\textbf{Lecturer.} A solution of CuSO$_4$ fills the gap $0<z<h$ between two horizontal copper plates of unbounded extent. The coordinate $z$ points upward and the cathode is below. We want the current at which the resting solution becomes linearly unstable.

We treat the solution as isothermal, dilute, fully dissociated and electroneutral, so both ions have the same molar concentration $c$, with mean $c_0$. The ionic diffusivities $D_+$, $D_-$ and the kinematic viscosity $\nu$ are constant. The flow obeys the Boussinesq equations with gravitational acceleration $g$ and density
\begin{equation}
\rho=\rho_0\,[1+b\,(c-c_0)],\qquad b=\frac{1}{\rho_0}\frac{d\rho}{dc}>0 .
\end{equation}
The plates are rigid and fixed, and the liquid neither slips along them nor crosses them. They block sulfate, and Cu$^{2+}$ deposition or dissolution carries the whole current. The current density $j$, counted positive downward, is constant and uniform over both plates.

\textbf{Student.} A galvanostat fixes the total current. That does not make the local current density uniform.

\textbf{Lecturer.} It does not. Uniformity is a separate premise, imposed on the disturbed state too, and our result is stated under it.

\paragraph{Problem 1.} Find the equation and wall condition for $c$, and the steady profile at rest.

\paragraph{Solution.}
\textbf{Lecturer.} Let $\mathbf u$ be the velocity, with $\nabla\cdot\mathbf u=0$, and let $\psi=2F\phi/(RT)$, where $\phi$ is the electric potential, $F$ the Faraday constant, $R$ the gas constant and $T$ the temperature. The Nernst--Planck fluxes are
\begin{equation}
\mathbf N_\pm=c\,\mathbf u-D_\pm(\nabla c\pm c\nabla\psi).
\end{equation}
Multiply the two balances $\partial_t c+\nabla\cdot\mathbf N_\pm=0$ by $D_\mp/(D_++D_-)$ and add. The potential cancels:
\begin{equation}\label{eq:salt}
\partial_t c+\mathbf u\cdot\nabla c=D\nabla^2c,\qquad D=\frac{2D_+D_-}{D_++D_-}.
\end{equation}

\textbf{Student.} Then the current has dropped out of the problem.

\textbf{Lecturer.} It returns at the plates. Zero sulfate flux requires $c\,\partial_z\psi=\partial_zc$, so the vertical copper flux there is $-2D_+\partial_zc$. Setting it equal to $-j/(2F)$ gives
\begin{equation}\label{eq:wall}
\partial_zc=G\equiv\frac{j}{4FD_+}\qquad\text{at } z=0,\,h .
\end{equation}
The steady profile at rest is therefore
\begin{equation}\label{eq:base}
\bar c=c_0+G\left(z-\frac h2\right).
\end{equation}
It stays positive at the cathode for $j$ below the limiting current density $j_L=8FD_+c_0/h$. For $j>0$ the denser liquid lies on top. We take this profile as fully established before it is disturbed.

\paragraph{Problem 2.} Linearize about this state and identify the control parameter.

\paragraph{Solution.}
\textbf{Lecturer.} Through Problem 5, measure length in units of $h$, time in $h^2/D$ and velocity in $D/h$. Write $c=\bar c+Gh\,\theta$, and call the vertical velocity $w$ and the scaled pressure disturbance $p$. To first order, the momentum balance and \eqref{eq:salt} become
\begin{equation}
\frac{1}{\mathrm{Sc}}\,\partial_t\mathbf u=-\nabla p+\nabla^2\mathbf u-\mathrm{Ra}\,\theta\,\mathbf e_z,
\qquad \partial_t\theta+w=\nabla^2\theta ,
\end{equation}
with the Rayleigh and Schmidt numbers
\begin{equation}\label{eq:Ra}
\mathrm{Ra}=\frac{g\,b\,G\,h^4}{\nu D},\qquad \mathrm{Sc}=\frac{\nu}{D}.
\end{equation}
Taking the curl twice removes the pressure. The vertical component is
\begin{equation}
\frac{1}{\mathrm{Sc}}\,\partial_t\nabla^2w=\nabla^4w-\mathrm{Ra}\,(\partial_x^2+\partial_y^2)\,\theta .
\end{equation}
Put $w=W(z)\,e^{ikx+\sigma t}$ and $\theta=-\Theta(z)\,e^{ikx+\sigma t}$ with $k>0$, so that $\Theta$ measures a salt deficit. With $L=k^2-d^2/dz^2$ and primes for $z$ derivatives,
\begin{equation}\label{eq:W}
L^2W+\frac{\sigma}{\mathrm{Sc}}\,LW=\mathrm{Ra}\,k^2\,\Theta ,
\end{equation}
\begin{equation}\label{eq:T}
(L+\sigma)\,\Theta=W ,
\end{equation}
\begin{equation}\label{eq:bc}
W=W'=\Theta'=0\qquad\text{at } z=0,\,1 .
\end{equation}
Here $W'=0$ follows from no slip and continuity.

\textbf{Student.} Why $\Theta'=0$ and not $\Theta=0$? And you have discarded the other velocity components.

\textbf{Lecturer.} The profile $\bar c$ already supplies the whole gradient that \eqref{eq:wall} prescribes, so the disturbance adds none. The horizontal velocity follows from $W$ and the vertical vorticity, which obeys a diffusion equation with zero wall values and decays.

\paragraph{Problem 3.} Find the growth rate of long waves.

\paragraph{Solution.}
\textbf{Lecturer.} All integrals below run over $0\le z\le1$. Integrating \eqref{eq:T} and using $\Theta'=0$ at the walls gives
\begin{equation}\label{eq:mean}
(\sigma+k^2)\int\Theta\,dz=\int W\,dz .
\end{equation}
At $k=0$ the equations have the solution $\Theta=1$, $W=0$, $\sigma=0$. Follow it to small $k$, with the normalization $\int\Theta\,dz=1$:
\begin{equation}\label{eq:exp}
\Theta=1+k^2\Theta_1+\dots,\qquad W=k^2W_1+k^4W_2+\dots,\qquad \sigma=O(k^2).
\end{equation}
At order $k^2$, \eqref{eq:W} reads $W_1''''=\mathrm{Ra}$. The solution satisfying \eqref{eq:bc} is $W_1=\mathrm{Ra}\,P$, where
\begin{equation}\label{eq:P}
P=\frac{z^2(1-z)^2}{24},\qquad P''''=1,\qquad \int P\,dz=\frac1{720}.
\end{equation}
Equation \eqref{eq:mean} then gives
\begin{equation}\label{eq:growth}
\sigma=\left(\frac{\mathrm{Ra}}{720}-1\right)k^2+O(k^4).
\end{equation}
For every $\mathrm{Ra}>720$, sufficiently long waves grow.

\textbf{Student.} But the vertical flow vanishes as $k^2$. How can so weak a flow win?

\textbf{Lecturer.} The damping vanishes at the same rate. The deficit has no flux through the plates, so its depth average relaxes by sideways diffusion, at the rate $k^2$ in \eqref{eq:mean}. Rising liquid feeds the deficit at the rate $k^2\,\mathrm{Ra}/720$. The two balance at $\mathrm{Ra}=720$.

\paragraph{Problem 4.} Show that every mode with $k>0$ decays when $\mathrm{Ra}\le720$.

\paragraph{Solution.}
\textbf{Student.} An expansion in $k$ cannot show that. A short wave, or an oscillating one, might grow first.

\textbf{Lecturer.} Then we use integral identities that hold for all $k$. Define
\begin{equation}
\begin{aligned}
A&=\int\left(|W''|^2+2k^2|W'|^2+k^4|W|^2\right)dz, &
B&=\int\left(|W'|^2+k^2|W|^2\right)dz,\\
C&=\int\left(|\Theta'|^2+k^2|\Theta|^2\right)dz, &
E&=\int|\Theta|^2\,dz .
\end{aligned}
\end{equation}
Multiply \eqref{eq:W} by the complex conjugate $W^*$, multiply the conjugate of \eqref{eq:T} by $\Theta$, and integrate by parts:
\begin{equation}\label{eq:energy}
A+\frac{\sigma}{\mathrm{Sc}}\,B=\mathrm{Ra}\,k^2\int W^*\Theta\,dz=\mathrm{Ra}\,k^2\,(C+\sigma^*E).
\end{equation}
For $\mathrm{Ra}<0$ the real part forces $\operatorname{Re}\sigma<0$, and at zero current disturbances simply diffuse away. For $\mathrm{Ra}>0$ the imaginary part is
\begin{equation}
\left(\frac{B}{\mathrm{Sc}}+\mathrm{Ra}\,k^2E\right)\operatorname{Im}\sigma=0 ,
\end{equation}
so $\sigma$ is real. No mode oscillates, and we may take $W$ and $\Theta$ real.

\textbf{Student.} That still leaves the short waves.

\textbf{Lecturer.} Suppose a mode has $\sigma\ge0$. Write $W=m+\sum_{n\ge1}w_n\cos n\pi z$, with mean $m$ and variance $V=\int(W-m)^2dz=\tfrac12\sum w_n^2$. Because $\Theta'=0$ at the walls, \eqref{eq:T} can be solved term by term in these cosines, giving
\begin{equation}\label{eq:upper}
k^2\int W\Theta\,dz=\frac{k^2m^2}{\sigma+k^2}+\frac{k^2}{2}\sum_{n\ge1}\frac{w_n^2}{\sigma+k^2+n^2\pi^2}\le m^2+\frac{k^2V}{\pi^2}.
\end{equation}
Now bound $A$ from below. Integration by parts with \eqref{eq:P} gives $m=\int W''P''\,dz$ and $\int P''^2dz=\int P\,dz=1/720$. The Cauchy--Schwarz inequality then yields $\int W''^2dz\ge720\,m^2$. Since $W(0)=W(1)$, Wirtinger's inequality for periodic functions yields $\int W'^2dz\ge4\pi^2V$. The $k^4$ term of $A$ is positive, so
\begin{equation}\label{eq:lower}
A>720\,m^2+8\pi^4\,\frac{k^2V}{\pi^2}\ge720\left(m^2+\frac{k^2V}{\pi^2}\right),
\end{equation}
because $8\pi^4$, which is 779, exceeds 720. On the other hand, \eqref{eq:energy} with $\sigma\ge0$ and \eqref{eq:upper} give $A\le\mathrm{Ra}\,(m^2+k^2V/\pi^2)$. A mode that does not decay therefore needs $\mathrm{Ra}>720$. Together with \eqref{eq:growth}, this fixes the threshold for any Schmidt number:
\begin{equation}\label{eq:result}
\mathrm{Ra}_c=\frac{g\,b\,G_c\,h^4}{\nu D}=720 .
\end{equation}

\paragraph{Problem 5.} Find the neutral curve $\mathrm{Ra}(k)$, on which $\sigma=0$, to order $k^2$.

\paragraph{Solution.}
\textbf{Lecturer.} Put $\mathrm{Ra}=720\,(1+ak^2+\dots)$ and use \eqref{eq:exp}. Then $W_1=720P=30z^2(1-z)^2$. At order $k^2$, \eqref{eq:T} gives $\Theta_1''=1-W_1$, so
\begin{equation}
\Theta_1'=z-10z^3+15z^4-6z^5 ,
\end{equation}
which vanishes at both walls. The normalization requires $\int\Theta_1dz=0$, and \eqref{eq:mean} requires $\int W_2\,dz=0$. At order $k^4$, \eqref{eq:W} reads
\begin{equation}
W_2''''=2W_1''+720\,(\Theta_1+a).
\end{equation}
Multiply by $P$ and integrate. The left side becomes $\int W_2\,dz=0$. On the right, $\int W_1\Theta_1dz=\int(1-\Theta_1'')\,\Theta_1dz=\int\Theta_1'^2dz$. Hence
\begin{equation}
a=\frac1{360}\int W_1'^2dz-\int\Theta_1'^2dz=\frac1{21}-\frac5{462}=\frac{17}{462},
\end{equation}
\begin{equation}\label{eq:neutral}
\mathrm{Ra}(k)=720\left[1+\frac{17}{462}\,k^2+O(k^4)\right].
\end{equation}

\textbf{Student.} So the minimum lies at $k=0$, where $W=0$. You are calling a state without flow the onset of convection.

\textbf{Lecturer.} Onset at zero wavenumber means a limit. The value 720 is the infimum of the neutral curve, approached as the wavelength $2\pi h/k$ grows without bound. Slightly above it, the long waves that grow fill the band $0<k^2<(462/17)(\mathrm{Ra}/720-1)$, to leading order, and each of them carries a flow.

\paragraph{Problem 6.} Apply the result to the CuSO$_4$ cell. Use a model solution with these assumed parameters: $D_+$ = 0.0007~mm$^2$/s, $D_-$ = 0.001~mm$^2$/s, $\nu$ = 1~mm$^2$/s and $b$ = 150~cm$^3$/mol. Take $c_0$ = 100~mol/m$^3$ and $g$ = 9.81~m/s$^2$. Find the critical current density for a gap of 1~mm. Decide whether the resting solution is stable at 1~A/m$^2$ in this gap and in one of 0.5~mm. Find the depth below which it is stable at every current short of $j_L$.

\paragraph{Solution.}
\textbf{Lecturer.} Inserting \eqref{eq:wall} into \eqref{eq:result} gives
\begin{equation}\label{eq:jc}
j_c=\frac{2880\,F D_+\,\nu D}{g\,b\,h^4}.
\end{equation}
All the following numbers belong to the model solution. Its salt diffusivity $D$ is 1.18 times $D_+$. In the 1~mm gap the critical gradient is 403~mol/m$^4$, a concentration difference of 0.403~mol/m$^3$ between the plates, and $j_c$ is 0.109~A/m$^2$. A disturbance with $k=1/2$ has a wavelength of 12.6~mm, and the $k^2$ term of \eqref{eq:neutral} raises its threshold by 0.92 percent.

At 1~A/m$^2$ this gap has a Rayleigh number of 6614 and is unstable. In the 0.5~mm gap, $j_c$ rises to 1.74~A/m$^2$. The same current there gives a Rayleigh number of 413, and the resting solution is linearly stable.

\textbf{Student.} Then I can make any gap convect by raising the current.

\textbf{Lecturer.} The steady profile \eqref{eq:base} requires $j<j_L$, so compare the two currents:
\begin{equation}
\frac{j_c}{j_L}=\frac{360\,\nu D}{g\,b\,c_0\,h^3}=\left(\frac{h_*}{h}\right)^3,
\qquad h_*=\left(\frac{360\,\nu D}{g\,b\,c_0}\right)^{1/3}.
\end{equation}
In the 1~mm gap, $j_L$ is 54.0~A/m$^2$, and convection starts at 0.20 percent of it. The depth $h_*$ is 0.126~mm. In a thinner gap the cathode runs out of salt before Ra reaches 720, so the resting solution is linearly stable for all $0<j<j_L$.

The gap $h$ is varied in the figure, which shows $j_c\propto h^{-4}$ and $j_L\propto h^{-1}$ on logarithmic axes for the model solution with $c_0$ = 100~mol/m$^3$. The two lines cross at $h_*$, and the resting solution is unstable in the wedge between them to the right of the crossing and linearly stable below both. The horizontal line at 1~A/m$^2$ enters the wedge at a gap of 0.57~mm, between the two gaps we compared.

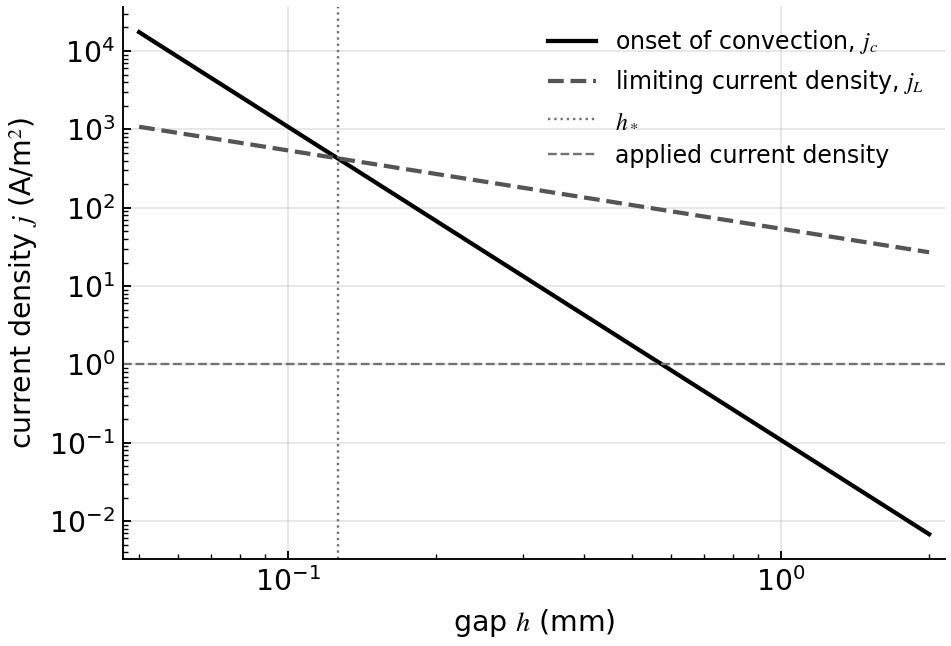

\textbf{Student.} And if I put the cathode on top?

\textbf{Lecturer.} Then $j$, $G$ and Ra are negative. By \eqref{eq:energy} every mode with $k>0$ decays, at any depth and for all $|j|<j_L$.